# Equivalent planar thickness of a cylindrical gate insulator

A wire of radius $R$ is wrapped in an insulator of thickness $t$ and permittivity $\varepsilon_{\mathrm{ox}}$, and the insulator is wrapped in a gate. Per unit area of channel surface, the insulator has the capacitance of a flat film of the same material with thickness

$$t_{\mathrm{eq}} = R\ln\left(1+\frac{t}{R}\right).$$

The first derivation below follows the electric flux from the gate to the wire. The second maps the insulator onto a flat slab and minimises its field energy.

## Premises and conventions

We use SI units and cylindrical coordinates $(r,\theta,z)$, with $z$ along the axis of the wire. The semiconductor fills $r<R$, the insulator fills $R<r<b$ with $b=R+t$, and the gate begins at $r=b$. Both $R$ and $t$ are positive. The two derivations share three premises.

1. **Geometry.** The two faces of the insulator are concentric circular cylinders, and nothing depends on $z$. Charges and energies are counted per unit length of wire.
2. **Insulator.** It is a linear, isotropic, uniform dielectric with $\varepsilon_{\mathrm{ox}}=\kappa\varepsilon_0$, where $\kappa$ is the relative permittivity. It contains no free or trapped charge.
3. **Boundaries.** The fields are static. The gate is a conductor with no field in its interior, and the surface of the wire is an equipotential.

The potential $\phi$ is measured from the surface of the wire:

$$\phi(R)=0,\qquad \phi(b)=V .$$

Thus $V$ is the voltage across the insulator, and it excludes any potential drop inside the semiconductor. The inner face of the gate carries a charge $\lambda$ per unit length. Since no field enters the gate, the wire carries $-\lambda$, counting any charge at its interface. A positive $V$ goes with a negatively charged wire.

The capacitance per unit length is $C'=\lambda/V$. The **channel area** is the area of the semiconductor surface, which is $2\pi R$ per unit length. The capacitance per channel area is therefore

$$c_{\mathrm{ox}}=\frac{C'}{2\pi R}.$$

A flat film of thickness $d$ between two equipotential planes holds a uniform field of magnitude $V/d$ and has a capacitance $\varepsilon_{\mathrm{ox}}/d$ per area. We define the **equivalent planar thickness** as the thickness at which such a film matches the wrapped one:

$$c_{\mathrm{ox}}=\frac{\varepsilon_{\mathrm{ox}}}{t_{\mathrm{eq}}}. \tag{1}$$

## Route 1: Gauss's law

**Step 1: direction of the field.** This route takes as a further premise that the potential in the insulator shares the rotational symmetry of the boundaries, so that it is a function of $r$ alone. The field $\mathbf E=-\nabla\phi$ is then radial, with the component $E_r(r)=-d\phi/dr$.

**Step 2: flux through a cylinder.** Take a closed coaxial cylinder of length $L$ and radius $r$, with $R<r<b$. No flux crosses its flat ends, because the field is radial. On its curved side, of area $2\pi rL$, the displacement has the constant radial component $\varepsilon_{\mathrm{ox}}E_r$. The insulator is uncharged, so the enclosed free charge is that of the wire, $-\lambda L$. Gauss's law gives

$$2\pi rL\,\varepsilon_{\mathrm{ox}}E_r=-\lambda L,\qquad E_r(r)=-\frac{\lambda}{2\pi\varepsilon_{\mathrm{ox}}\,r}. \tag{2}$$

For positive $\lambda$ the field points inward, from the gate to the wire.

**Step 3: voltage.** Integrating the field across the insulator gives

$$V=-\int_R^b E_r\,dr=\frac{\lambda}{2\pi\varepsilon_{\mathrm{ox}}}\int_R^b\frac{dr}{r}=\frac{\lambda}{2\pi\varepsilon_{\mathrm{ox}}}\ln\left(1+\frac tR\right). \tag{3}$$

**Step 4: capacitance.** Solving (3) for $\lambda/V$ and dividing by the circumference of the channel gives

$$C'=\frac{2\pi\varepsilon_{\mathrm{ox}}}{\ln(1+t/R)},\qquad c_{\mathrm{ox}}=\frac{\varepsilon_{\mathrm{ox}}}{R\ln(1+t/R)}. \tag{4}$$

Comparison with (1) yields $t_{\mathrm{eq}}=R\ln(1+t/R)$.

Eliminating $\lambda$ between (2) and (3) also gives the field in terms of the voltage:

$$E_r(r)=-\frac{V}{t_{\mathrm{eq}}}\,\frac{R}{r}. \tag{5}$$

Its magnitude is greatest at the channel surface, where it equals the field in the equivalent flat film. At the gate it is smaller by the factor $R/b$.

## Route 2: conformal map and minimum energy

This route makes no assumption about the direction of the field, and it obtains the capacitance from the stored energy.

**Step 1: energy and capacitance.** For a potential $\phi(r,\theta)$, the field energy in the insulator per unit length is

$$U[\phi]=\frac{\varepsilon_{\mathrm{ox}}}{2}\int_0^{2\pi}\!\!\int_R^b\left[\left(\frac{\partial\phi}{\partial r}\right)^2+\frac1{r^2}\left(\frac{\partial\phi}{\partial\theta}\right)^2\right]r\,dr\,d\theta. \tag{6}$$

Dirichlet's principle applies to a linear, uncharged dielectric with prescribed boundary potentials. It states that the electrostatic potential minimises $U$ among the smooth functions that take those boundary values.

The field in the insulator is thus fixed by its boundary values. We may replace the wire by a conductor at zero potential without changing that field or the gate charge. The voltage of this linear capacitor is proportional to its charge, so the work of charging it is $\lambda V/2$, and

$$U_{\min}=\tfrac12C'V^2. \tag{7}$$

**Step 2: unrolling the insulator.** Write a point of the cross-section as $\zeta=re^{i\theta}$. Cut the annulus along $\theta=0$ and apply the conformal map $u+iv=R\ln(\zeta/R)$, that is,

$$u=R\ln\frac rR,\qquad v=R\theta .$$

The channel surface goes to the line $u=0$, and the gate goes to the line $u=d$, where

$$d=R\ln\frac bR .$$

The annulus becomes the rectangle $0<u<d$, $0<v<2\pi R$. Its edges $v=0$ and $v=2\pi R$ are the two sides of the cut, so $\phi$ is periodic in $v$. The prefactor $R$ in the map makes the width of the rectangle equal to the circumference of the wire, which preserves the channel area.

**Step 3: the energy keeps its form.** The chain rule gives

$$\frac{\partial\phi}{\partial r}=\frac Rr\frac{\partial\phi}{\partial u},\qquad \frac1r\frac{\partial\phi}{\partial\theta}=\frac Rr\frac{\partial\phi}{\partial v},\qquad r\,dr\,d\theta=\frac{r^2}{R^2}\,du\,dv .$$

The squared gradient gains a factor $R^2/r^2$, and the area element gains its reciprocal. The two cancel in (6):

$$U[\phi]=\frac{\varepsilon_{\mathrm{ox}}}{2}\int_0^{2\pi R}\!\!\int_0^d\left[\left(\frac{\partial\phi}{\partial u}\right)^2+\left(\frac{\partial\phi}{\partial v}\right)^2\right]du\,dv. \tag{8}$$

This is the energy of a flat slab with thickness $d$, width $2\pi R$ and the original permittivity.

**Step 4: minimisation.** Any admissible potential can be written as

$$\phi=\frac{Vu}{d}+\eta(u,v),$$

where $\eta$ vanishes at $u=0$ and $u=d$ and is periodic in $v$. Inserting this in (8) produces three terms:

$$U=\frac{\pi R\,\varepsilon_{\mathrm{ox}}V^2}{d}+\frac{\varepsilon_{\mathrm{ox}}V}{d}\iint\frac{\partial\eta}{\partial u}\,du\,dv+\frac{\varepsilon_{\mathrm{ox}}}{2}\iint\left[\left(\frac{\partial\eta}{\partial u}\right)^2+\left(\frac{\partial\eta}{\partial v}\right)^2\right]du\,dv. \tag{9}$$

The middle term is zero, because at each $v$ the integral over $u$ equals $\eta(d,v)-\eta(0,v)=0$. The last term is positive unless $\eta$ is constant, and the boundary values force such a constant to be zero. The unique minimum therefore lies at $\eta=0$:

$$U_{\min}=\frac{\pi R\,\varepsilon_{\mathrm{ox}}V^2}{d},\qquad \phi=V\,\frac{\ln(r/R)}{\ln(b/R)}. \tag{10}$$

**Step 5: capacitance.** Equating (7) and (10) gives $C'=2\pi R\,\varepsilon_{\mathrm{ox}}/d$, hence $c_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/d$. By definition (1),

$$t_{\mathrm{eq}}=d=R\ln\left(1+\frac tR\right).$$

The two routes agree on the capacitance. They also agree on the field, since differentiating the potential in (10) reproduces (5).

## Bounds on the equivalent thickness

Let $s=r-R$ be the distance from the channel surface. The result can be written as

$$t_{\mathrm{eq}}=\int_0^t\frac{ds}{1+s/R}. \tag{11}$$

Each shell contributes its thickness, weighted by the ratio of the channel area to its own area. This weight is below one for every $s>0$, which proves that $t_{\mathrm{eq}}<t$ for all positive $R$ and $t$. The weight rises with $R$, so at fixed $t$ a thinner wire has a smaller equivalent thickness.

Route 2 supplies a lower bound. The trial potential $V(r-R)/t$ has the right boundary values, and (6) assigns it the energy $\pi\varepsilon_{\mathrm{ox}}V^2(R+t/2)/t$. For $V\neq0$ it differs from the minimiser, so this energy exceeds $U_{\min}$. With $\xi=t/R$, the two bounds are

$$\frac{t}{1+\xi/2}<t_{\mathrm{eq}}<t. \tag{12}$$

Both tend to $t$ as $R\to\infty$, which recovers the flat film. For $\xi<1$, expanding the logarithm gives $t_{\mathrm{eq}}=t\,(1-\xi/2+\xi^2/3-\dots)$.

The equivalent thickness falls steadily below the flat-film value as the wire becomes thin compared with its insulator, as the plot of $t_{\mathrm{eq}}/t$ against $\xi$ shows together with the two bounds (12). The lower bound follows the exact curve closely for $\xi<1$ and separates from it at larger $\xi$. At the marked value $\xi$ = 0.40, that of the example below, it lies only 0.9 percent under the exact result.

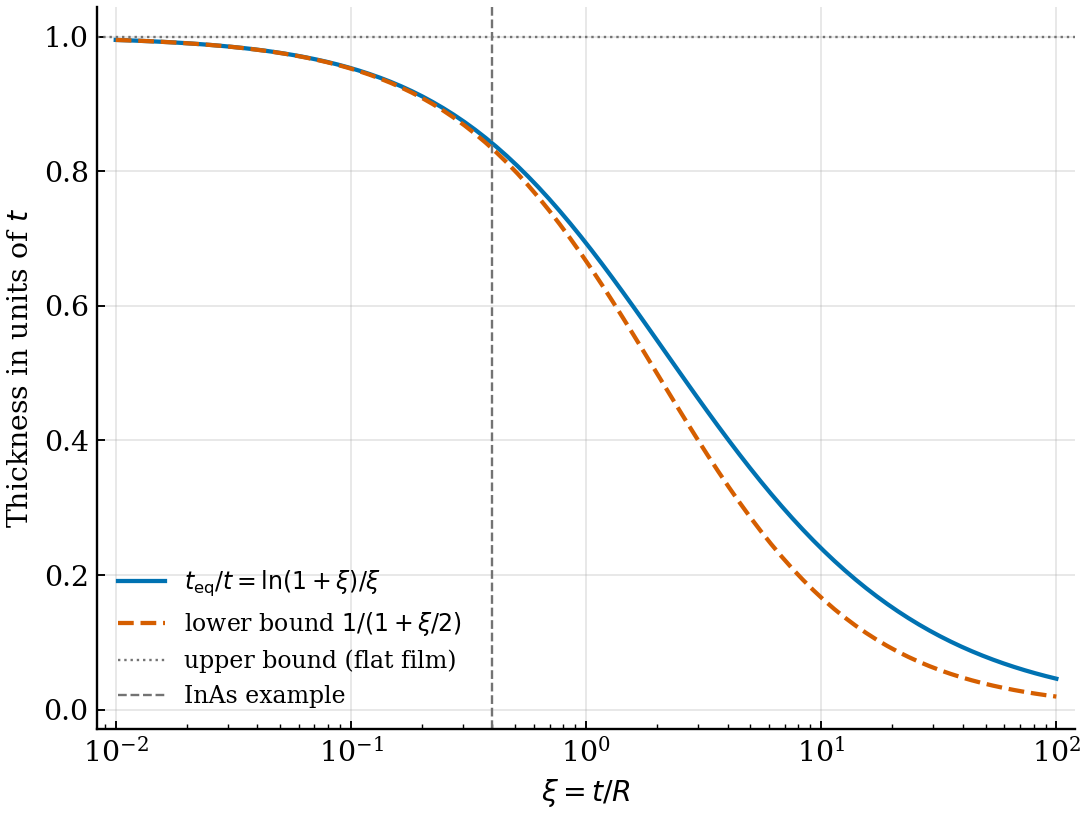

The inequality $t_{\mathrm{eq}}<t$ depends on the choice of the channel as reference area. Dividing $C'$ by the gate circumference $2\pi b$ gives instead a thickness $b\ln(b/R)=(1+\xi)\,t_{\mathrm{eq}}$, which by the lower bound in (12) exceeds $t$.

## Example: an InAs wire with an Al₂O₃ insulator

Take an InAs wire with $R$ = 15 nm and an Al₂O₃ layer with $t$ = 6 nm, described by the three premises above. Then $\xi$ = 0.40, and the equivalent planar thickness is **5.05 nm**, whatever the permittivity of the layer. It lies between the bounds (12), which are 5 nm and 6 nm. The capacitance per channel area is 18.9 percent higher than that of a flat film of the same physical thickness.

For absolute values we model the layer with an assumed relative permittivity $\kappa$ = 9, so the capacitances and charges below are those of the model. The voltage across the insulator is 0.5 V.

| Quantity | Wrapped insulator | Flat film of thickness $t$ |
|---|---|---|
| Capacitance per channel area (F/m²) | 0.0158 | 0.0133 |
| Field magnitude at the channel (V/nm) | 0.0991 | 0.0833 |
| Field magnitude at the gate (V/nm) | 0.0708 | 0.0833 |
| Channel charge magnitude per area (elementary charges per cm²) | 4.93 × 10¹² | 4.14 × 10¹² |

The capacitance per unit length from (4) is 1.49 × 10⁻⁹ F/m.

## What each route assumes

Both routes rest on premises 1 to 3. Neither uses the permittivity, band structure or radial charge profile of the semiconductor, because $V$ is measured from its surface. They differ in what they add to those premises.

| Point | Route 1 | Route 2 |
|---|---|---|
| Governing law | Gauss's law in integral form | Dirichlet's principle |
| Rotational symmetry of the potential | Taken as a premise | Derived in (10) |
| Source of the capacitance | Ratio of charge to voltage | Stored energy, through (7) |
| Use of the uncharged insulator | Every cylinder encloses the same charge | The functional to be minimised is (6), with no source term |
| Use of the equipotential faces | They are compatible with a radial field and define one voltage | They make $\eta$ vanish on both faces |
| Use of uniform permittivity | It is taken outside the flux integral and the voltage integral | It is taken outside the integrals in (9) |

The last row shows how each route can relax the uniformity in premise 2.

**Route 1 admits a permittivity that varies with radius.** Such a variation preserves rotational symmetry, so (2) holds with $\varepsilon(r)$ in place of $\varepsilon_{\mathrm{ox}}$. For concentric uncharged layers with permittivities $\varepsilon_j$ between radii $r_{j-1}$ and $r_j$, starting from $r_0=R$, the voltage integral gives

$$\frac1{c_{\mathrm{ox}}}=R\int_R^b\frac{dr}{r\,\varepsilon(r)}=\sum_j\frac{R\ln(r_j/r_{j-1})}{\varepsilon_j}. \tag{13}$$

Every term carries the channel radius $R$ as its prefactor. If the layer of the example is divided into two halves of equal thickness, the inner half contributes 2.73 nm to $t_{\mathrm{eq}}$ and the outer half 2.31 nm. The inner half has the greater weight, so of two equally thick dielectrics, placing the one of higher permittivity next to the channel gives the larger capacitance.

**Route 2 admits a permittivity that varies with angle.** The cancellation of scale factors in (8) holds point by point, so a scalar permittivity $\varepsilon(\theta)$ becomes a function of $v$ inside the integral. It is constant along each integration over $u$, and the middle term of (9) still vanishes. The last term stays positive for nonzero $\eta$, so the minimising potential is unchanged, although the insulator has lost its rotational symmetry. The first term then gives

$$c_{\mathrm{ox}}=\frac{\bar\varepsilon}{R\ln(1+t/R)},\qquad \bar\varepsilon=\frac1{2\pi}\int_0^{2\pi}\varepsilon(\theta)\,d\theta. \tag{14}$$

Such an insulator acts as a flat film with the angular mean permittivity and the same thickness $t_{\mathrm{eq}}$.